\section{How deep does cyclic etching leave silicon amorphous?}

\subsection{Model and conventions}

A flat silicon surface is etched in cycles by Xe ions of 100 eV, and each cycle removes half a monolayer. The ions also convert crystalline material below the surface into amorphous material. The depth $z$ is counted inward from the current surface. The model rests on four premises.

\begin{enumerate}
\item One ion impact suffices to make a small volume element amorphous. Impacts are independent, and amorphous material does not recrystallise.
\item Per unit ion dose, an element at depth $z$ is converted with the cross-section $s\,e^{-z/L}$. Here $s$ is the cross-section at the surface and $L$ is the damage length. Both are the same in crystalline and amorphous material.
\item Each cycle first lowers the surface by $h$ and then delivers the dose $F$ (ions per area) to the fresh surface, which stays fixed during the dose. The final depth is read after the last dose.
\item The solid starts fully crystalline, and the number of cycles is large enough for the limit $N\to\infty$ to be taken.
\end{enumerate}

Let $\alpha$ be the amorphous fraction, averaged over the plane at depth $z$, and let $\Phi$ be the running dose. With a fixed surface, the first two premises give
\begin{equation}
\frac{d\alpha}{d\Phi}=s\,e^{-z/L}\,(1-\alpha).
\label{eq:kinetics}
\end{equation}
Hence each dose $F$ multiplies the crystalline fraction $1-\alpha$ by $\exp(-sF e^{-z/L})$, where $z$ is the depth of the element during that dose.

An element that lies at depth $z$ after the last dose lay at $z+h$ during the dose before, at $z+2h$ during the one before that, and so on. The exponents of all $N$ doses add up to the exposure
\begin{equation}
G_N(z)=\sum_{k=0}^{N-1}sF\,e^{-(z+kh)/L}
=sF\,e^{-z/L}\,\frac{1-e^{-Nh/L}}{1-e^{-h/L}} .
\label{eq:finite}
\end{equation}
For $N\to\infty$ this becomes
\begin{equation}
G(z)=G_0\,e^{-z/L},\qquad G_0=\frac{sF}{1-e^{-h/L}},\qquad
\alpha(z)=1-e^{-G(z)} .
\label{eq:steady}
\end{equation}
Half of the material is amorphous where $G(z)=\ln 2$. Solving for the depth gives
\begin{equation}
z_{1/2}=L\ln\frac{G_0}{\ln 2}
=L\ln\!\left[\frac{sF}{\ln 2\,\bigl(1-e^{-h/L}\bigr)}\right].
\label{eq:depth}
\end{equation}
Because $\alpha$ falls steadily with depth, a layer that is at least half amorphous exists with finite thickness if and only if $G_0>\ln 2$. For $G_0=\ln 2$ its thickness is zero, and for $G_0<\ln 2$ even the surface is less than half amorphous.

\subsection{The question}

The reference process has a dose $F$ of 2 × 10¹⁵ cm$^{-2}$ per cycle. The remaining parameters are assumed for a model silicon surface under these ions: a monolayer spacing of 0.14 nm, a surface cross-section $s$ of 0.2 nm$^2$ and a damage length $L$ of 0.8 nm. Half a monolayer then means a recession $h$ of 0.0700 nm. Equation~\eqref{eq:depth} gives $z_{1/2}=$ 3.39 nm. This depth and those below are results of the model.

How does the depth respond, in sign and size, to each of the following changes, made one at a time from the reference process?

\begin{enumerate}
\item[(a)] The ion dose per cycle is doubled.
\item[(b)] A full monolayer is removed per cycle instead of half, at the same dose per cycle.
\item[(c)] The damage length is shortened to an assumed 0.6 nm, at the same $s$.
\item[(d)] The surface recedes after the dose of each cycle instead of before it, and the depth is read after the last recession.
\item[(e)] The same total dose and the same total removal are divided into half as many cycles, so that each cycle has twice the dose and twice the recession.
\item[(f)] The surface cross-section is lowered to an assumed 0.002 nm$^2$, at the same $L$.
\end{enumerate}

\subsection{Prediction by reasoning}

The exposure falls by a factor $e$ over each length $L$. At fixed $L$, a process that multiplies the exposure at every depth by some factor therefore moves the half-amorphous plane by $L$ times the logarithm of that factor.

\textbf{(a)} Every element receives twice the exposure. The plane moves deeper by $L\ln 2$, whatever its initial depth.

\textbf{(b)} An element now meets doses at $z,\,z+2h,\,z+4h,\dots$, and those at $z+h,\,z+3h,\dots$ are missing. Each missing dose would have acted deeper, and so more weakly, than the retained dose paired with it. The exposure thus falls, but to more than half. The plane moves toward the surface by less than $L\ln 2$.

\textbf{(c)} Every dose acts more weakly at every depth below the surface, so the plane moves toward the surface. If $G_0$ stayed the same, the depth would shrink in proportion to $L$. But the deeper doses in the history of an element also lose weight relative to the last one, which lowers $G_0$. The depth therefore shrinks by more than the proportional amount.

\textbf{(d)} The sequence of doses and recessions below the surface is the same, except that one more slice is stripped off after the last dose. The plane stays where it is in the solid while the surface comes closer by $h$. The remaining layer is thinner by $h$.

\textbf{(e)} The number of ions per removed thickness is unchanged, which might suggest no effect. Yet the doses that acted at $z$ and $z+h$ now both act at $z$. Half of the ions strike when the element is nearer to the surface by $h$, and the other half strike as before. The plane moves deeper, by less than $h$, since a shift of $h$ would require all ions to strike nearer by $h$.

\textbf{(f)} The cross-section falls by a factor of 100, which calls for a shift toward the surface of $L\ln(s/s')$, with $s'$ the new cross-section. This is 3.68 nm, more than the depth available. The plane would lie above the surface, so the half-amorphous layer disappears.

\subsection{Prediction by calculation}

For (a), replacing $F$ by $2F$ in Eq.~\eqref{eq:depth} gives
\begin{equation}
\Delta z_a=L\ln 2 .
\end{equation}

For (b), replacing $h$ by $2h$ and using $1-e^{-2h/L}=(1-e^{-h/L})(1+e^{-h/L})$ gives
\begin{equation}
\Delta z_b=-L\ln\!\left(1+e^{-h/L}\right).
\end{equation}
Since $e^{-h/L}<1$, the magnitude is below $L\ln 2$, as reasoned.

For (c), let $L'$ be the new damage length. Both places where the length enters Eq.~\eqref{eq:depth} must be changed:
\begin{equation}
\Delta z_c=L'\ln\!\left[\frac{sF}{\ln 2\,\bigl(1-e^{-h/L'}\bigr)}\right]-z_{1/2}.
\end{equation}
Scaling the reference depth by $L'/L$ alone would give 2.54 nm. The full expression gives 2.38 nm, which is smaller because $1-e^{-h/L'}$ exceeds $1-e^{-h/L}$.

For (d), an element at depth $z$ after the last recession lay at $z+h,\,z+2h,\dots$ during the doses. Its exposure is $G(z+h)$, and setting this equal to $\ln 2$ gives
\begin{equation}
\Delta z_d=-h ,
\end{equation}
provided that $z_{1/2}>h$, which holds here.

For (e), the shifts of (a) and (b) add, because the logarithm in Eq.~\eqref{eq:depth} separates the dose from the recession:
\begin{equation}
\Delta z_e=L\ln\frac{2}{1+e^{-h/L}}
=\frac{h}{2}-L\ln\cosh\frac{h}{2L}.
\label{eq:coarse}
\end{equation}
The first form is positive because $e^{-h/L}<1$. The second form shows that the shift is smaller than $h/2$, a sharper bound than the one found by reasoning.

For (f), the surface exposure becomes $G_0'=s'F/(1-e^{-h/L})=$ 0.477, which is below $\ln 2$. The amorphous fraction at the surface, its largest value, is $1-e^{-G_0'}=$ 0.380. No half-amorphous layer exists. The cross-section at which the layer just vanishes is
\begin{equation}
s_c=\frac{\ln 2}{F}\left(1-e^{-h/L}\right),
\end{equation}
or 0.00290 nm$^2$ for the reference dose and recession.

The amorphous fraction $\alpha$ is plotted against the depth $z$ for the reference process ($F=$ 2 × 10¹⁵ cm$^{-2}$, $s=$ 0.2 nm$^2$, $L=$ 0.8 nm, $h=$ 0.0700 nm) and for changes (a), (b), (c) and (f), each made with the other parameters held fixed. Changes (a) and (b) shift the lower flank of the profile almost equally far in opposite directions, while (c) also makes it steeper. The curve for (f) starts below one half at the surface and so never crosses the line that marks the half-amorphous depth.

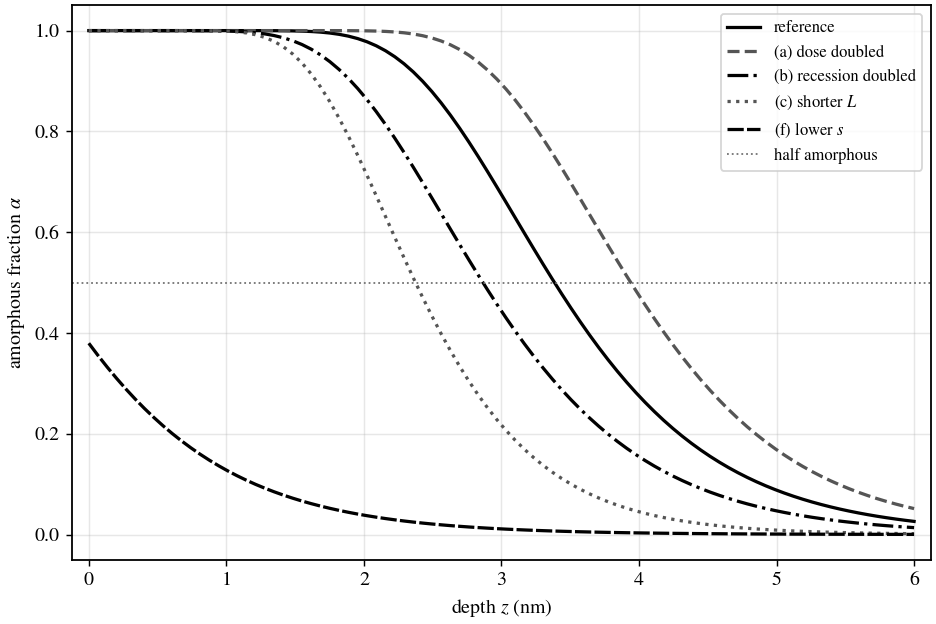

The results are collected below, with depths and shifts in nm.

\begin{center}
\begin{tabular}{llll}
\hline
Change & Sign by reasoning & New depth & Shift \\
\hline
(a) dose doubled & deeper & 3.94 & $+$0.555 \\
(b) recession doubled & shallower & 2.87 & $-$0.520 \\
(c) damage length shortened & shallower & 2.38 & $-$1.01 \\
(d) recession after the dose & shallower & 3.32 & $-$0.0700 \\
(e) half as many cycles & deeper & 3.42 & $+$0.0342 \\
(f) cross-section lowered & layer vanishes & none & none defined \\
\hline
\end{tabular}
\end{center}

\subsection{What the logarithm implies}

At fixed $L$ and $h$, the depth depends on $s$ and $F$ through their product. To thin the layer by one damage length, that product must fall by a factor $e$. To remove the layer, it must fall by the factor $G_0/\ln 2=e^{z_{1/2}/L}$, which is 68.9 for the reference process. The damage length acts differently: it multiplies the logarithm, so shortening it thins the layer by at least the same proportion. In the model, lowering $L$ by 25 per cent thins the layer by 1.01 nm, whereas halving the dose thins it by $L\ln 2$, or 0.555 nm.